# Auger floor on $J_{0e}R_s$ for a diffused boron emitter

**Student:** My boron emitter has a sheet resistance of 120 Ω per square. I have two drive-in recipes that reach it, one leaving a shallow, concentrated profile and one a deep, dilute profile. The Auger lifetime falls as the inverse square of the concentration. Why should the two recipes not give different emitter saturation currents?

**Lecturer:** Because the number of minority carriers available to recombine changes too. Under premises that I will list, the claim is

$$J_{0e}R_s=\frac{C\,n_{ie}^2}{\mu}$$

for every profile shape. Here $C$ is the Auger coefficient, $n_{ie}$ the effective intrinsic density and $\mu$ the mobility of the majority holes.

**Student:** Then fix the conventions first.

**Lecturer:** The emitter is p-type on an n-type base. Depth $x$ runs from the surface at $x=0$ to the emitter edge of the space-charge region at $x=W$. $N(x)$ is the active boron concentration, fully ionised, and the active dose is

$$Q=\int_0^W N\,dx .$$

The emitter is in steady state and low injection, so the hole density is $p=N$ and the electron density $n$ is much smaller than $N$. With $q$ the elementary charge, $k$ the Boltzmann constant and $T$ the temperature, the separation of the quasi-Fermi levels enters through

$$u=\frac{np}{n_{ie}^2}-1=\exp\!\left(\frac{E_{Fn}-E_{Fp}}{kT}\right)-1 .$$

In equilibrium $u=0$ and $n_0=n_{ie}^2/N$. Away from equilibrium the excess electron density is therefore

$$n-n_0=\frac{n_{ie}^2}{N}\,u .$$

The saturation current density $J_{0e}$ is the electron recombination current density of the emitter divided by $u(W)$. The sheet resistance $R_s$ counts the holes between $x=0$ and $x=W$.

## First derivation: add up thin layers

**Student:** Where does transparency enter?

**Lecturer:** In this route it is the premise that $u$ has the same value at every depth, $u(x)=u(W)$. Perfect passivation means that no electrons recombine at the surface. What remains is Auger recombination in the volume, with lifetime $\tau=1/(CN^2)$. Its net rate is

$$U=\frac{n-n_0}{\tau}=\frac{n_{ie}^2u}{N}\,CN^2=C\,n_{ie}^2\,N\,u .$$

**Student:** So one of the two powers of $N$ in the inverse lifetime is cancelled by the falling electron density.

**Lecturer:** Yes, and one power is left. A layer of thickness $dx$ adds the recombination current density $qU\,dx$. Dividing by the common factor $u$ gives its share of the saturation current density:

$$dJ_{0e}=q\,C\,n_{ie}^2\,N\,dx .$$

The same layer conducts along the surface. Its contribution to the sheet conductance $G=1/R_s$ is

$$dG=q\,\mu\,N\,dx ,$$

because layers stacked in depth conduct in parallel. Now divide the two contributions:

$$\frac{dJ_{0e}}{dG}=\frac{C\,n_{ie}^2}{\mu}.$$

Neither the depth nor the concentration of the layer appears in this ratio.

**Student:** A ratio that holds for each layer need not hold for the total if it changes from layer to layer.

**Lecturer:** Here it does not change, because $C$, $n_{ie}$ and $\mu$ are constants. Integration over the emitter gives

$$J_{0e}=q\,C\,n_{ie}^2\,Q,\qquad \frac{1}{R_s}=q\,\mu\,Q .$$

The dose cancels in the product:

$$J_{0e}R_s=\frac{q\,C\,n_{ie}^2\,Q}{q\,\mu\,Q}=\frac{C\,n_{ie}^2}{\mu}.$$

**Student:** Let me check the units. $C$ is in $\mathrm{cm^6\,s^{-1}}$, $n_{ie}^2$ in $\mathrm{cm^{-6}}$ and $\mu$ in $\mathrm{cm^2\,V^{-1}\,s^{-1}}$. The right side is in $\mathrm{V\,cm^{-2}}$, and so is a current density times a resistance.

## The two recipes in numbers

**Student:** I would still like to see my two profiles side by side.

**Lecturer:** Take a model emitter with assumed parameters: $C$ = 10⁻³¹ $\mathrm{cm^6\,s^{-1}}$, $n_{ie}$ = 2 × 10¹⁰ $\mathrm{cm^{-3}}$ and $\mu$ = 60 $\mathrm{cm^2\,V^{-1}\,s^{-1}}$. The sheet resistance of 120 Ω per square then fixes the active dose at

$Q=1/(q\mu R_s)$ = 8.67 × 10¹⁴ $\mathrm{cm^{-2}}$.

Let both profiles end at an assumed depth $W$ = 1000 nm. The dilute one is uniform, with $N=Q/W$. The concentrated one is $N=N_s e^{-x/\lambda}$ with an assumed decay length $\lambda$ = 200 nm. Its surface concentration follows from the dose:

$$N_s=\frac{Q}{\lambda\left(1-e^{-W/\lambda}\right)} .$$

| Profile | Surface concentration ($\mathrm{cm^{-3}}$) | Auger lifetime at the surface (s) | $J_{0e}$ ($\mathrm{A\,cm^{-2}}$) |
|---|---:|---:|---:|
| uniform | 8.67 × 10¹⁸ | 1.33 × 10⁻⁷ | 5.56 × 10⁻¹⁵ |
| exponential | 4.36 × 10¹⁹ | 5.25 × 10⁻⁹ | 5.56 × 10⁻¹⁵ |

The surface lifetimes differ by a factor of 25.3, while the saturation current densities agree. The product is $J_{0e}R_s$ = 6.67 × 10⁻¹³ $\mathrm{V\,cm^{-2}}$ in both cases. These are results of the model emitter with its assumed parameters.

## Second derivation: solve for the electron flow

**Student:** I object to the flat $u$. Electrons enter at the edge and have to travel towards the surface, which takes a gradient. You put the convenient answer in at the start.

**Lecturer:** Then drop that premise and solve for $u(x)$. This time I obtain $J_{0e}$ from the electron current that crosses the edge, and I let transparency emerge as a limit.

Take the hole quasi-Fermi level as flat in depth. Count the electron current density $J_n$ as positive towards increasing $x$. Electrons moving towards the surface then carry a positive $J_n$. With electron mobility $\mu_n$,

$$J_n=\mu_n\,n\,\frac{dE_{Fn}}{dx}.$$

From the definition of $u$,

$$n=\frac{n_{ie}^2}{N}(1+u),\qquad \frac{dE_{Fn}}{dx}=\frac{kT}{1+u}\,\frac{du}{dx}.$$

The factors $1+u$ cancel. With the Einstein relation $D=kT\mu_n/q$ for the dilute minority electrons,

$$J_n=\frac{q\,D\,n_{ie}^2}{N}\,\frac{du}{dx}.$$

**Student:** Where do you use the constant $n_{ie}$?

**Lecturer:** In the next step, where it cancels. Electron conservation in steady state reads $dJ_n/dx=qU$. With the Auger rate $U=Cn_{ie}^2Nu$,

$$\frac{d}{dx}\left(\frac{D}{N}\,\frac{du}{dx}\right)=C\,N\,u .$$

**Student:** $N(x)$ is an arbitrary function in there. How can you solve that for every profile at once?

**Lecturer:** By changing the coordinate. Instead of depth, use the dose already passed on the way down from the surface:

$$s(x)=\int_0^x N(x')\,dx',\qquad \frac{d}{dx}=N\,\frac{d}{ds}.$$

This is a valid coordinate because $N>0$ makes $s$ increase with $x$. The inner derivative contributes a factor $N$, which cancels the $1/N$. The outer derivative contributes another $N$, which cancels the one on the right. For constant $D$,

$$D\,\frac{d^2u}{ds^2}=C\,u .$$

The profile has left the equation.

**Student:** Could it come back through the boundary conditions?

**Lecturer:** The dose is all they contain of the profile. Perfect passivation requires $J_n(0)=0$, so $du/ds=0$ at $s=0$. The emitter edge lies at $s=Q$, where $u=u(W)$. The solution is

$$u=u(W)\,\frac{\cosh(\kappa s)}{\cosh(\kappa Q)},\qquad \kappa=\sqrt{\frac{C}{D}} .$$

In the new coordinate the current density is $J_n=qDn_{ie}^2\,du/ds$. Evaluate it at the edge and divide by $u(W)$:

$$J_{0e}=q\,n_{ie}^2\sqrt{CD}\;\tanh(\kappa Q).$$

**Student:** And the sheet resistance?

**Lecturer:** Apply a field $E$ along the surface. The holes drift at speed $\mu E$, and there are $Q$ of them per unit area. The current per unit width is $q\mu QE$, so $R_s=1/(q\mu Q)$. With $y=\kappa Q$, the product becomes

$$J_{0e}R_s=\frac{n_{ie}^2\sqrt{CD}}{\mu Q}\tanh y=\frac{C\,n_{ie}^2}{\mu}\,\frac{\tanh y}{y}.$$

The last step uses $\sqrt{CD}=C/\kappa$. In the transparent limit $y\to0$ the quotient $\tanh y/y$ tends to 1, and

$$J_{0e}R_s\to\frac{C\,n_{ie}^2}{\mu}.$$

**Student:** What does $y$ mean physically?

**Lecturer:** The local electron diffusion length is $L=\sqrt{D\tau}=\sqrt{D/C}/N$. Therefore

$$y=\sqrt{\frac{C}{D}}\int_0^W N\,dx=\int_0^W\frac{dx}{L(x)} .$$

So $y$ is the emitter depth counted in local diffusion lengths. Transparency means that this count is small.

**Student:** Is it small for my emitter?

**Lecturer:** For the model emitter, add an assumed electron diffusion coefficient $D$ = 5 $\mathrm{cm^2\,s^{-1}}$. Then $y$ = 0.123. At the surface $u$ has fallen to $1/\cosh y$ = 0.993 of its edge value. The product lies 0.498 % below its transparent limit.

How far does the product fall below its transparent limit when the sheet resistance is lowered? The plot shows $J_{0e}R_s$ divided by $Cn_{ie}^2/\mu$ against $R_s$ for perfect passivation, with $C$ = 10⁻³¹ $\mathrm{cm^6\,s^{-1}}$, $\mu$ = 60 $\mathrm{cm^2\,V^{-1}\,s^{-1}}$ and $D$ = 5 $\mathrm{cm^2\,s^{-1}}$ held fixed. The model emitter lies on the flat part near 1, whereas at 14.7 Ω per square, where $y=1$, the quotient is down to 0.762.

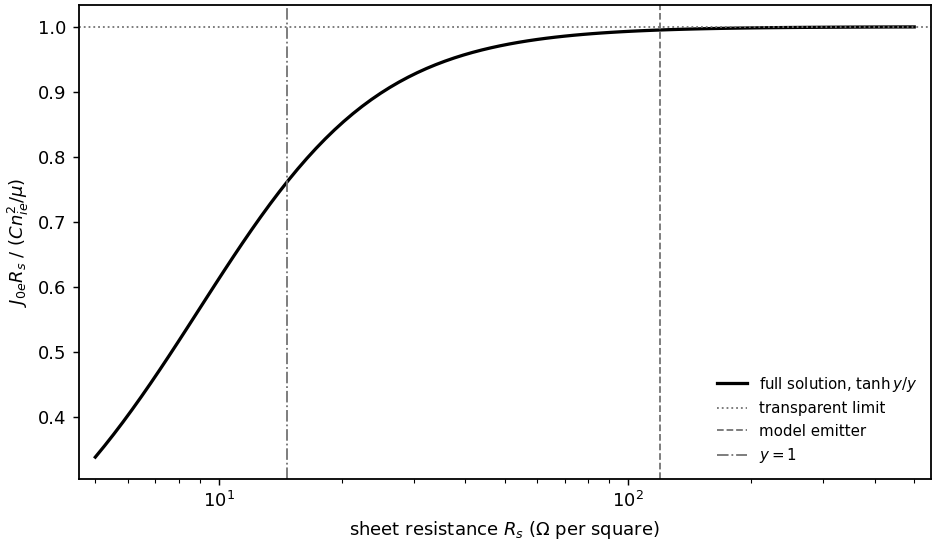

A simple bound follows as well. The derivative of $\tanh y$ is $1-\tanh^2y$. For $y\ge0$ this derivative is at most 1, so $\tanh y\le y$. It follows that the derivative is at least $1-y^2$. Integration from zero gives $\tanh y\ge y-y^3/3$, hence for $y>0$

$$1-\frac{y^2}{3}\le\frac{\tanh y}{y}\le1 .$$

The relative shortfall is at most $y^2/3$, here 0.501 %.

## In what sense it is a floor

**Student:** Your second derivation gives a product below $Cn_{ie}^2/\mu$. How can that value be called a floor?

**Lecturer:** It is a floor among transparent emitters. Keep $u$ flat and let the surface recombine with velocity $S\ge0$. The surface current density is $qS(n-n_0)$ at $x=0$. With $N(0)$ the surface concentration, the product becomes

$$J_{0e}R_s=\frac{C\,n_{ie}^2}{\mu}+\frac{q\,S\,n_{ie}^2R_s}{N(0)} .$$

The second term is positive for $S>0$ and vanishes for $S=0$. A further volume process with a positive lifetime adds a positive term in the same way. Transparent emitters with the same $C$, $n_{ie}$ and $\mu$ therefore lie on or above the Auger value.

**Student:** And an emitter that is not transparent?

**Lecturer:** With perfect passivation, the solution for $u$ falls from the edge towards the surface. The holes near the surface conduct as before, but each takes part in less recombination because $u<u(W)$ there. That is the factor $\tanh y/y<1$. The floor belongs to the transparent limit and is not a lower bound for opaque emitters.

## What it means for the recipe

**Student:** Suppose I keep 120 Ω per square and want half the saturation current density. Can a longer drive-in do it?

**Lecturer:** Not within the transparent premises. A drive-in that conserves the active dose changes $N(x)$ but leaves $Q$ alone, so both $J_{0e}$ and $R_s$ stay where they were. At fixed $C$, $n_{ie}$ and $\mu$, halving $J_{0e}$ means halving $Q$, and that doubles $R_s$.

**Student:** What if oxidation during the drive-in draws boron into the oxide?

**Lecturer:** Let segregation remove a fraction $f$ of the active dose. Then

$$J_{0e}\to(1-f)\,J_{0e},\qquad R_s\to\frac{R_s}{1-f}.$$

The product is unchanged. For a specified loss $f$ = 0.2, the model emitter moves from 120 to 150 Ω per square. Its saturation current density moves from 5.56 × 10⁻¹⁵ to 4.44 × 10⁻¹⁵ $\mathrm{A\,cm^{-2}}$. Segregation shifts the emitter along the curve $J_{0e}R_s=\text{constant}$ and does not take it off the curve.

**Student:** Suppose the mobility depends on concentration. Does the profile come back then?

**Lecturer:** It can, through the conductance. In the transparent limit the first derivation gives

$$J_{0e}R_s=\frac{C\,n_{ie}^2}{\langle\mu\rangle},\qquad \langle\mu\rangle=\frac{1}{Q}\int_0^W\mu N\,dx .$$

Two profiles share the product if their dose-weighted mobilities agree. Constant $\mu$ guarantees this for every shape.

## What each route assumes

**Student:** Then separate the premises, so that I know which derivation to question.

**Lecturer:** Both routes share these:

- The problem is one-dimensional in depth, at uniform temperature, in steady state and low injection.
- The boron counted in $N$ is fully ionised, so $p=N$.
- The volume recombination is Auger recombination with $\tau=1/(CN^2)$.
- $C$, $n_{ie}$ and $\mu$ do not depend on depth or concentration.
- The surface does not recombine, and the holes carry the lateral current.

The first route adds one premise: $u$ is flat from the edge to the surface. It needs no electron diffusion coefficient and no transport equation.

The second route does not assume a flat $u$. It assumes a flat hole quasi-Fermi level, the Einstein relation for the electrons and a constant $D$. It then takes the limit $y\to0$ at the end.

**Student:** So the first adds up recombination under an imposed flat $u$, and the second computes the current through the edge and finds when $u$ becomes flat.

**Lecturer:** And both give $J_{0e}R_s=Cn_{ie}^2/\mu$, with the profile entering $J_{0e}$ and $1/R_s$ through the same integral $Q$.